\section*{Margin comments on the saturation current of a transparent emitter}

A p-type emitter fills $0\le x\le W$. Its quasi-neutral part begins at $x=0$, just inside the space-charge layer of the passivated surface, and ends at $x=W$, the edge of the junction's depletion region. $N(x)$ is the density of ionised net acceptors, $n$ and $p$ are the electron and hole densities, $D(x)$ is the diffusion coefficient of the minority electrons, and $q>0$. The comments concern the formula
\begin{equation}
J_{0e}=\frac{q\,n_i^2}{\displaystyle\int_0^W\frac{N_{\rm eff}}{D}\,dx+\frac{N_{\rm eff}(0)}{S}},\qquad
N_{\rm eff}=N\,\frac{n_i^2}{n_{ie}^2}.
\label{main}
\end{equation}
Here $n_i$ is the intrinsic density without bandgap narrowing, and $n_{ie}(x)$ is the effective one, defined by $n_0p_0=n_{ie}^2$ in equilibrium.

Premises: steady state in the dark, low injection ($p=N$, with $n_{ie}$ unchanged by bias), non-degenerate electrons, and a flat hole quasi-Fermi level.

\subsection*{Comment 1. Where the effective doping comes from}

\textbf{Problem.} Let $u=np/n_{ie}^2$. Express the electron flux $F$ towards the surface through $u$, and find the drift hidden in it.

\textbf{Solution.} Low injection gives $n=n_0u$ with $n_0=n_{ie}^2/N=n_i^2/N_{\rm eff}$. The quasi-Fermi levels obey $u=\exp[(E_{Fn}-E_{Fp})/kT]$. Since $E_{Fp}$ is flat, $dE_{Fn}/dx=kT\,u'/u$. The electron current density along $+x$ is $J_n=\mu n\,dE_{Fn}/dx$, and the Einstein relation $\mu kT=qD$ turns it into $J_n=qDn_0u'$. Electrons carry charge $-q$, so their number flux along $-x$, towards the surface, is
\begin{equation}
F=\frac{J_n}{q}=D\,\frac{n_i^2}{N_{\rm eff}}\,\frac{du}{dx}.
\label{flux}
\end{equation}
Substituting $u=nN_{\rm eff}/n_i^2$ separates diffusion from drift:
\begin{equation}
F=D\left(\frac{dn}{dx}+n\,\frac{1}{N_{\rm eff}}\frac{dN_{\rm eff}}{dx}\right).
\end{equation}
Where $N_{\rm eff}$ falls with depth, the second term is negative and holds electrons back from the surface. The variable $u$ already contains this field, so no separate field term belongs in (\ref{main}).

\subsection*{Comment 2. Why two terms add in the denominator}

\textbf{Problem.} Let the surface consume $S[n(0)-n_0(0)]$ electrons per area and time, with $S$ independent of bias. Neglect recombination inside the emitter and derive (\ref{main}).

\textbf{Solution.} Without recombination inside, $F$ does not depend on $x$. Dividing (\ref{flux}) by $Dn_i^2/N_{\rm eff}$ and integrating gives
\begin{equation}
u(W)-u(0)=\frac{F}{n_i^2}\int_0^W\frac{N_{\rm eff}}{D}\,dx .
\end{equation}
The surface condition reads $F=S\,n_0(0)[u(0)-1]$, hence
\begin{equation}
u(0)-1=\frac{F}{n_i^2}\,\frac{N_{\rm eff}(0)}{S}.
\end{equation}
The effective doping enters the surface term because the surface rate is proportional to $n_0(0)=n_i^2/N_{\rm eff}(0)$. Adding the two equations removes the unknown $u(0)$. With flat quasi-Fermi levels across the depletion region, $u(W)=\exp(qV/kT)$ at junction voltage $V$. The recombination current is therefore $qF=J_{0e}[\exp(qV/kT)-1]$, with $J_{0e}$ as in (\ref{main}).

The factor $n_i^2$ cancels between numerator and denominator, which leaves $n_{ie}^2$. A value of $n_i$ must therefore be paired with the narrowing model that yields the intended $n_{ie}$.

For later use, define
\begin{equation}
R(x)=\frac{N_{\rm eff}(0)}{S}+\int_0^x\frac{N_{\rm eff}}{D}\,dx',\qquad
v_0(x)=\frac{R(x)}{R(W)} .
\end{equation}
Then $J_{\rm tr}=qn_i^2/R(W)$ is the transparent value, and $v_0$ is the corresponding profile of $(u-1)/(u(W)-1)$.

\subsection*{Comment 3. What ``negligible recombination'' has to mean}

\textbf{Problem.} Now let electrons also recombine inside at the rate $(n-n_0)/\tau(x)$, with $\tau>0$ independent of bias. Enclose the true $J_{0e}$ between two bounds that need no solution of the new differential equation.

\textbf{Solution.} For $V\ne0$ put $v=(u-1)/(u(W)-1)$, so that $v(W)=1$. Continuity and the surface condition become
\begin{equation}
(Dn_0v')'=\frac{n_0v}{\tau},\qquad D(0)\,v'(0)=S\,v(0).
\end{equation}
Consider the quadratic form
\begin{equation}
E_\tau[w]=S\,n_0(0)\,w(0)^2+\int_0^W\left(Dn_0w'^2+\frac{n_0w^2}{\tau}\right)dx .
\end{equation}
Multiplying the differential equation by $v$ and integrating by parts shows that $F(W)/[u(W)-1]$ equals $E_\tau[v]$, so $J_{0e}=qF(W)/[u(W)-1]=qE_\tau[v]$.

Take a trial function $w=v+\delta$ with $\delta(W)=0$. The terms linear in $\delta$ cancel after integration by parts, so $E_\tau[w]=E_\tau[v]+E_\tau[\delta]\ge E_\tau[v]$. The true profile minimises the form.

The trial function $w=v_0$ gives the upper bound. For the lower bound, dropping the $1/\tau$ term cannot raise the form, and $v_0$ minimises what remains. Together,
\begin{equation}
J_{\rm tr}\le J_{0e}\le J_{\rm tr}+\Delta J,\qquad
\Delta J=q\int_0^W\frac{n_i^2}{N_{\rm eff}\,\tau}\,v_0^2\,dx .
\label{bounds}
\end{equation}
The emitter is transparent to a relative tolerance $\varepsilon$ if $\Delta J\le\varepsilon J_{\rm tr}$.

\subsection*{Comment 4. A diffused profile in closed form}

\textbf{Problem.} Evaluate (\ref{main}) for $N=N_s\exp(-x^2/L^2)$, constant $D$, and a narrowing $\Delta E_g=E_1\ln(N/N_0)$ with $N\ge N_0$ throughout the emitter.

\textbf{Solution.} Narrowing enters as $n_{ie}^2=n_i^2\exp(\Delta E_g/kT)=n_i^2(N/N_0)^\gamma$, where $\gamma=E_1/kT$. Let $\gamma<1$ and $\beta=1-\gamma$. Then
\begin{equation}
N_{\rm eff}(x)=N_{es}\,e^{-\beta x^2/L^2},\qquad
N_{es}=N_0\left(\frac{N_s}{N_0}\right)^{\beta}.
\end{equation}
The effective profile is again Gaussian, but wider by the factor $1/\sqrt\beta$. Its integral is an error function:
\begin{equation}
J_{\rm tr}=\frac{q\,n_i^2\,S}{N_{es}\left[1+a\,\mathrm{erf}(\sqrt\beta\,W/L)\right]},\qquad
a=\frac{\sqrt\pi\,S\,L}{2D\sqrt\beta}.
\label{closed}
\end{equation}
The bracket compares the two terms of (\ref{main}): the 1 stands for the surface, the rest for diffusion through the emitter.

\subsection*{Comment 5. A boron emitter under aluminium oxide}

\textbf{Problem.} A model semiconductor carries a boron-diffused emitter passivated by an aluminium oxide film. The film enters through $S$. Find $J_{0e}$ and its bounds at 300 K, then decide whether doubling $N_s$ at unchanged $L$, $W$ and $S$ lowers it.

The profile is given by $N_s=$ 5 × 10¹⁸ cm$^{-3}$, $L=$ 250 nm and $W=$ 500 nm. The remaining parameters are assumed:

\begin{center}
\begin{tabular}{ll}
intrinsic density $n_i$ & 10¹⁰ cm$^{-3}$\\
narrowing onset $N_0$ & 5 × 10¹⁶ cm$^{-3}$\\
narrowing energy $E_1$ & 10 meV\\
electron diffusion coefficient $D$ & 4 cm$^2$/s\\
surface recombination velocity $S$ & 1000 cm/s\\
coefficient $C$ in $1/\tau=CN^2$ & 10⁻³¹ cm$^6$/s
\end{tabular}
\end{center}

\textbf{Solution.} \emph{Narrowing.} At the deep edge $N(W)=$ 9.16 × 10¹⁶ cm$^{-3}$, which exceeds $N_0$, so (\ref{closed}) applies. The exponent is $\gamma=$ 0.387, and the effective surface doping is $N_{es}=$ 8.42 × 10¹⁷ cm$^{-3}$.

\emph{Transparent value.} Equation (\ref{closed}) gives
\begin{center}
$J_{\rm tr}=$ 1.89 × 10⁻¹⁴ A/cm$^2$.
\end{center}
Diffusion through the emitter supplies 0.684 percent of the denominator in (\ref{main}), and the surface term supplies the rest. Setting $N_{\rm eff}=N$ would give 3.19 × 10⁻¹⁵ A/cm$^2$. Narrowing thus multiplies the model's current by 5.93.

\emph{Recombination inside.} With $1/\tau=CN^2$ and $y=x/L$, the correction in (\ref{bounds}) becomes
\begin{equation}
\Delta J=q\,n_i^2\,C\,L\,\frac{N_s^2}{N_{es}}\int_0^{W/L}e^{-(1+\gamma)y^2}
\left[\frac{1+a\,\mathrm{erf}(\sqrt\beta\,y)}{1+a\,\mathrm{erf}(\sqrt\beta\,W/L)}\right]^2dy .
\end{equation}
Its value is 8.87 × 10⁻¹⁶ A/cm$^2$, or 4.69 percent of $J_{\rm tr}$. The model's $J_{0e}$ therefore lies between 1.89 × 10⁻¹⁴ and 1.98 × 10⁻¹⁴ A/cm$^2$.

\emph{Doubling the surface concentration.} At fixed $L$, $W$ and $S$, the bracket in (\ref{closed}) does not change, so $J_{\rm tr}\propto N_s^{-\beta}$. The correction scales as $\Delta J\propto N_s^{2-\beta}$, and therefore $\Delta J/J_{\rm tr}\propto N_s^2$. Doubling $N_s$ multiplies $J_{\rm tr}$ by 0.654 and the relative correction by 4. The new upper bound is 1.47 × 10⁻¹⁴ A/cm$^2$, which is below the old lower bound. In this model the heavier diffusion lowers $J_{0e}$, even with recombination inside the emitter counted.

The bounds on $J_{0e}$ from (\ref{bounds}) are plotted against $N_s$, with $L=$ 250 nm, $W=$ 500 nm, $S=$ 1000 cm/s and the other parameters held at their values above. The lower bound falls throughout, whereas the upper one passes through a minimum near $N_s=$ 1.5 × 10¹⁹ cm$^{-3}$, beyond the doubled concentration. At still heavier diffusion the bounds move far apart and no longer pin down $J_{0e}$.

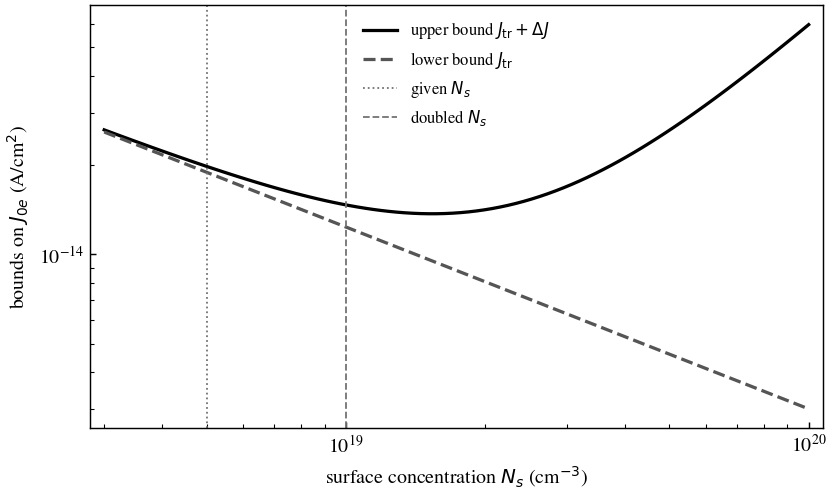

